POSITIVE ELECTRON DENSITIES IN A REVERSE-BIASED SILICON DIODE

PROBLEM

A one-dimensional model of a silicon pn diode at T = 300 K has acceptor density N for x < 0 and donor density N for x > 0, with N = 10¹⁷ cm⁻³. The reverse bias is V_R = 1 V. The relative permittivity is ε_r = 11.7 (compiled value, Ioffe Institute, 300 K). The depletion approximation fixes the potential: the charge density is −qN on the p side and +qN on the n side of a layer of width W, and the field vanishes at both edges of the layer.

Five equidistant nodes 0, 1, 2, 3, 4 lie at x = −W/2, −W/4, 0, W/4, W/2. Nodes 0 and 4 are contacts; nodes 1, 2, 3 are free. The contact densities of electrons are n₀ = 10³ cm⁻³ (assumed) and n₄ = N. The electron diffusion coefficient is D = 20 cm² s⁻¹ (assumed), and light generates electrons at the uniform rate G = 10²¹ cm⁻³ s⁻¹ (assumed). Recombination is left out of the numerical model.

(a) Prove the following statement for a general mesh. Let all face weights be non-negative, let all nodal potentials be finite, and let every free node be joined to a contact by a path of edges with positive weight. Then the Scharfetter–Gummel matrix of the free nodes is a nonsingular M-matrix, and non-negative contact densities and generation rates give non-negative carrier densities.

(b) Set up the matrix for the diode and find the three free densities.

(c) Repeat (b) with central differences and compare the signs.

Conventions. q > 0 is the elementary charge, V_T = k_B T/q, and u = ψ/V_T is the scaled potential. The Einstein relation D = μV_T holds. F is a particle flux, positive toward larger x or from the first index to the second. A nonsingular M-matrix is a square matrix with non-positive off-diagonal entries whose inverse exists and has no negative entry.

SOLUTION, AS COMMENTS IN THE MARGIN

[1] "Integrate the flux along the edge."

Electrons drift toward higher potential, so F = D(n u′ − n′). Take an edge of length h from node i to node j, with F and D constant and u linear along it. Multiplication by e^(−u) turns the right-hand side into a derivative:

  F e^(−u) = −D (n e^(−u))′.

Let δ = u_j − u_i. Integration over the edge gives

  F · h e^(−u_i) (1 − e^(−δ))/δ = D (n_i e^(−u_i) − n_j e^(−u_j)).

With the Bernoulli function B(x) = x/(eˣ − 1), B(0) = 1, this becomes

  F_ij = (D/h) [B(u_i − u_j) n_i − B(u_j − u_i) n_j].   (1)

The numerator and denominator of B have the same sign for x ≠ 0. Hence B(x) > 0 for every finite real x, whatever the size or sign of the potential step.

[2] "Collect the coefficients."

Let σ_ij be the area of the face between the control volumes of i and j, and let w_ij = σ_ij D/h_ij be its weight, with w_ij = w_ji ≥ 0. The steady balance of free node i, with control volume Ω_i, is

  Σ_j w_ij [B(u_i − u_j) n_i − B(u_j − u_i) n_j] = Ω_i G_i.   (2)

The weight has the unit cm³ s⁻¹, so both sides are in s⁻¹. Moving the known contact densities n_c to the right gives A n = b with

  A_ii = Σ_j w_ij B(u_i − u_j), j running over free nodes and contacts,
  A_ij = −w_ij B(u_j − u_i) for free j ≠ i,
  b_i = Ω_i G_i + Σ_c w_ic B(u_c − u_i) n_c.

The off-diagonal entries are non-positive, and b is non-negative under the premises. What remains is the sign of A⁻¹.

[3] "The matrix is diagonally dominant." By columns, not in general by rows.

Column j collects every term that contains n_j. What leaves j for a free neighbour i enters the balance of i with the opposite sign, so these terms cancel in the column sum:

  Σ_i A_ij = Σ_c w_jc B(u_j − u_c) ≥ 0.   (3)

A row behaves differently. Since B(−x) − B(x) = x, the row sum over free nodes and contacts together is Σ_j w_ij (u_j − u_i), which has the sign of the local curvature of the potential. By Poisson's equation that curvature is negative where the space charge is positive, which is the case in the donor half of the depletion layer. Comment [8] puts numbers to this.

[4] "Hence the inverse is non-negative."

A column sum may be zero, as it is for each node without a contact neighbour, so strict dominance is not available. A minimum argument for the transpose closes the gap. For any vector y on the free nodes,

  (Aᵀy)_j = Σ_i w_ij B(u_j − u_i)(y_j − y_i) + Σ_c w_jc B(u_j − u_c) y_j,   (4)

where i runs over the free nodes.

Suppose Aᵀy ≥ 0, and suppose the smallest component y_j = m were negative. Then no term on the right of (4) is positive, while their sum is not negative. Every term is therefore zero. It follows that y_i = m at each free neighbour i with w_ij > 0, and that j has no edge of positive weight to a contact. The same argument applies at each such neighbour, and so on along the path that joins j to a contact. The last free node of that path does have an edge of positive weight to a contact, which is a contradiction. Hence Aᵀy ≥ 0 implies y ≥ 0.

If Aᵀy = 0, the implication holds for y and for −y, so y = 0 and A is nonsingular. If Aᵀy is a unit vector, y is a column of (Aᵀ)⁻¹, and it is non-negative. So A⁻¹ ≥ 0 entry by entry, and n = A⁻¹b ≥ 0. This proves (a).

[5] "The mesh is connected." Through edges of positive weight.

Connection in the drawing of the mesh is not enough when zero weights are allowed. Cut a square into two right triangles: both circumcentres fall on the midpoint of the diagonal, so the Voronoi face across the diagonal has zero length and the diagonal carries no flux.

To see the damage, let two free nodes with the step δ between them be joined by a weight w > 0, and let all their other weights be zero. Their block of A is

  row 1: wB(−δ), −wB(δ)
  row 2: −wB(−δ), wB(δ).

Its determinant is zero. The null vector is (1, e^δ), a Boltzmann distribution of arbitrary amplitude. With positive generation in this pair there is no steady solution at all, because the sum of the two balances reads 0 = Ω₁G₁ + Ω₂G₂.

[6] "Recombination does no harm." If it is split by sign.

Write the recombination rate as r n − s with r ≥ 0 and s ≥ 0. The term Ω_i r_i n_i goes to the diagonal, where it adds Ω_j r_j y_j to (4) and leaves the argument intact. The term Ω_i s_i joins the generation. For the Shockley–Read–Hall rate (np − n_int²)/Q, with p and the positive denominator Q taken from the previous iterate and n_int the intrinsic density, the split is r = p/Q and s = n_int²/Q. Moving the whole rate to the right-hand side can make b negative where np > n_int², and then the premise of the theorem is lost.

A backward Euler step of length Δt fits the same pattern. It adds Ω_i/Δt to the diagonal and Ω_i/Δt times the old density to b.

Holes need no second proof. Their flux −D_p(p′ + p u′) follows from the electron flux when u is replaced by −u, and the theorem holds for every finite nodal potential.

[7] "Insert the potential of the junction."

At zero bias without light the electron flux vanishes, so n e^(−u) is the same at both contacts. This fixes the built-in voltage:

  V_bi = V_T ln(n₄/n₀) = 0.833 V, with V_T = 25.9 mV.

The total drop is V = V_bi + V_R = 1.83 V. Two integrations of the charge density give V = qNW²/(4ε_r ε₀), hence

  W = √(4ε_r ε₀ V/(qN)) = 218 nm,
  h = W/4 = 54.4 nm.

With ψ = 0 at node 0 the parabolic potential takes the values 0, V/8, V/2, V − V/8, V at the five nodes. Let δ_k = u_k − u_(k−1) be the step on edge k. Then

  δ₁ = δ₄ = V/(8V_T) = 8.86,
  δ₂ = δ₃ = (V/2 − V/8)/V_T = 26.6.

[8] "The matrix reads as follows."

In one dimension the free control volumes have length h. Divide each balance by D/h, and write p_k = B(δ_k) and m_k = B(−δ_k). The matrix becomes dimensionless:

  row 1: p₁ + m₂, −p₂, 0
  row 2: −m₂, p₂ + m₃, −p₃
  row 3: 0, −m₃, p₃ + m₄.   (5)

The coefficients are

  p₁ = p₄ = 0.00125,  m₁ = m₄ = 8.87,
  p₂ = p₃ = 7.50 × 10⁻¹¹,  m₂ = m₃ = 26.6.

The column sums are p₁, 0 and m₄, as (3) demands. The sum of row 3 is −17.7, so row dominance fails at node 3, which lies in the donor charge. The matrix is an M-matrix all the same.

[9] "Inversion confirms the signs." Without a subtraction.

Expansion of the determinant of (5) leaves four products, all positive:

  Δ = p₁p₂p₃ + p₁p₂m₄ + p₁m₃m₄ + m₂m₃m₄.

The entries of Δ·A⁻¹ are

  row 1: p₂p₃ + p₂m₄ + m₃m₄,  p₂(p₃ + m₄),  p₂p₃
  row 2: m₂(p₃ + m₄),  (p₁ + m₂)(p₃ + m₄),  p₃(p₁ + m₂)
  row 3: m₂m₃,  m₃(p₁ + m₂),  p₁p₂ + p₁m₃ + m₂m₃.   (6)

Each entry is a sum of products of positive numbers. For this diode the entry in row 1, column 3 is p₂p₃/Δ = 8.97 × 10⁻²⁵. It measures how a source at node 3 acts on the density at node 1, against the field force, and it is positive.

[10] "Solve for the densities."

After the division by D/h the generation enters as

  g = G h²/D = 1.48 × 10⁹ cm⁻³,

with units (cm⁻³ s⁻¹)(cm²)/(cm² s⁻¹) = cm⁻³. The right-hand side has the components

  b₁ = g + m₁n₀ = 1.48 × 10⁹ cm⁻³,
  b₂ = g = 1.48 × 10⁹ cm⁻³,
  b₃ = g + p₄n₄ = 1.25 × 10¹⁴ cm⁻³.

With (6) the densities are

  n₁ = 5.57 × 10⁷ cm⁻³,
  n₂ = 1.11 × 10⁸ cm⁻³,
  n₃ = 1.41 × 10¹³ cm⁻³.

All three are positive, which answers (b) for this model.

[11] "Check the result." By a route that needs no matrix.

Put v = n e^(−u), and let F_k = (D/h) f_k be the flux on edge k. The integral in comment [1] says

  v_(k−1) − v_k = r_k f_k, where r_k is the mean of e^(−u) over edge k.

Each free node adds g to the flux, so f₂ = f₁ + g, f₃ = f₁ + 2g and f₄ = f₁ + 3g. Adding the four differences gives

  f₁ = [v₀ − v₄ − g(r₂ + 2r₃ + 3r₄)]/(r₁ + r₂ + r₃ + r₄).

Then v₃ = v₄ + r₄f₄, v₂ = v₃ + r₃f₃ and v₁ = v₂ + r₂f₂. Multiplication by e^(u_k) returns the densities of comment [10]. The flux into the n contact corresponds to an electron current density of magnitude qDf₄/h = 2.62 mA cm⁻². The conventional current points toward the p contact, because electrons carry negative charge.

[12] "The density cannot vanish." The theorem gives a floor.

For n = e^u every flux (1) is zero. So A e^u equals the contact part of b with n_c replaced by e^(u_c). Let M be the smallest value of n_c e^(−u_c) over the contacts. Without recombination,

  [A(n − M e^u)]_i = Ω_i G_i + Σ_c w_ic B(u_c − u_i)(n_c − M e^(u_c)) ≥ 0,

and A⁻¹ ≥ 0 yields n_i ≥ M e^(u_i).

In the diode, v₀/v₄ = e^(V_R/V_T) > 1 under reverse bias, so the n contact sets M. The floors at nodes 1, 2, 3 are 1.12 × 10⁻¹⁰, 39.8 and 1.41 × 10¹³ cm⁻³. At node 3 the density exceeds its floor by less than one part in a thousand: electrons that diffuse back from the n contact set the density there. At node 1 the density is more than a million times its floor.

[13] "Any consistent difference formula would do." Not for the signs.

Replace n in the drift term by the mean of its two nodal values and n′ by the difference quotient. The flux becomes

  F_ij = (D/h) [(1 + δ/2) n_i − (1 − δ/2) n_j], δ = u_j − u_i.

This is (1) with B(x) replaced by 1 − x/2, its tangent at x = 0. The tangent is negative for x > 2, and all four steps of the diode exceed 2. The entry in row 1, column 2 is now δ₂/2 − 1 = 12.3, a positive off-diagonal entry, so the matrix is no M-matrix. With the same data the solution is

  n₁ = −9.37 × 10¹⁶ cm⁻³,
  n₂ = 8.28 × 10¹⁶ cm⁻³,
  n₃ = −1.22 × 10¹⁷ cm⁻³.

The densities at nodes 1 and 3 are negative, although the contact densities and the generation are positive. This answers (c).

The tangent 1 − x/2 crosses zero at x = 2 and is negative beyond it, whereas B(x) falls toward zero but stays positive. Both coefficients are plotted against the scaled step x, with a mark at the smaller step of the diode, δ₁ = 8.86, for V_R = 1 V and T = 300 K. There the tangent has the value −3.43, while B(δ₁) = 0.00125.

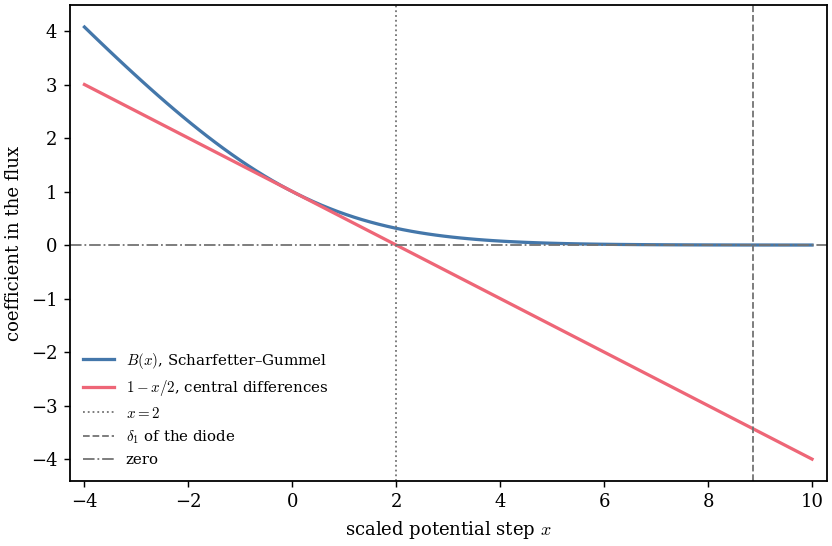

Refinement restores the sign pattern of the central scheme once |δ| ≤ 2 on every edge. Its off-diagonal entries are then non-positive, and its column sums keep the form (3) with 1 − x/2 in place of B(x). If |δ| < 2 on every edge, all these coefficients are positive for positive weights, and the proof in comment [4] carries over word for word. The Scharfetter–Gummel matrix needs no such bound on the step.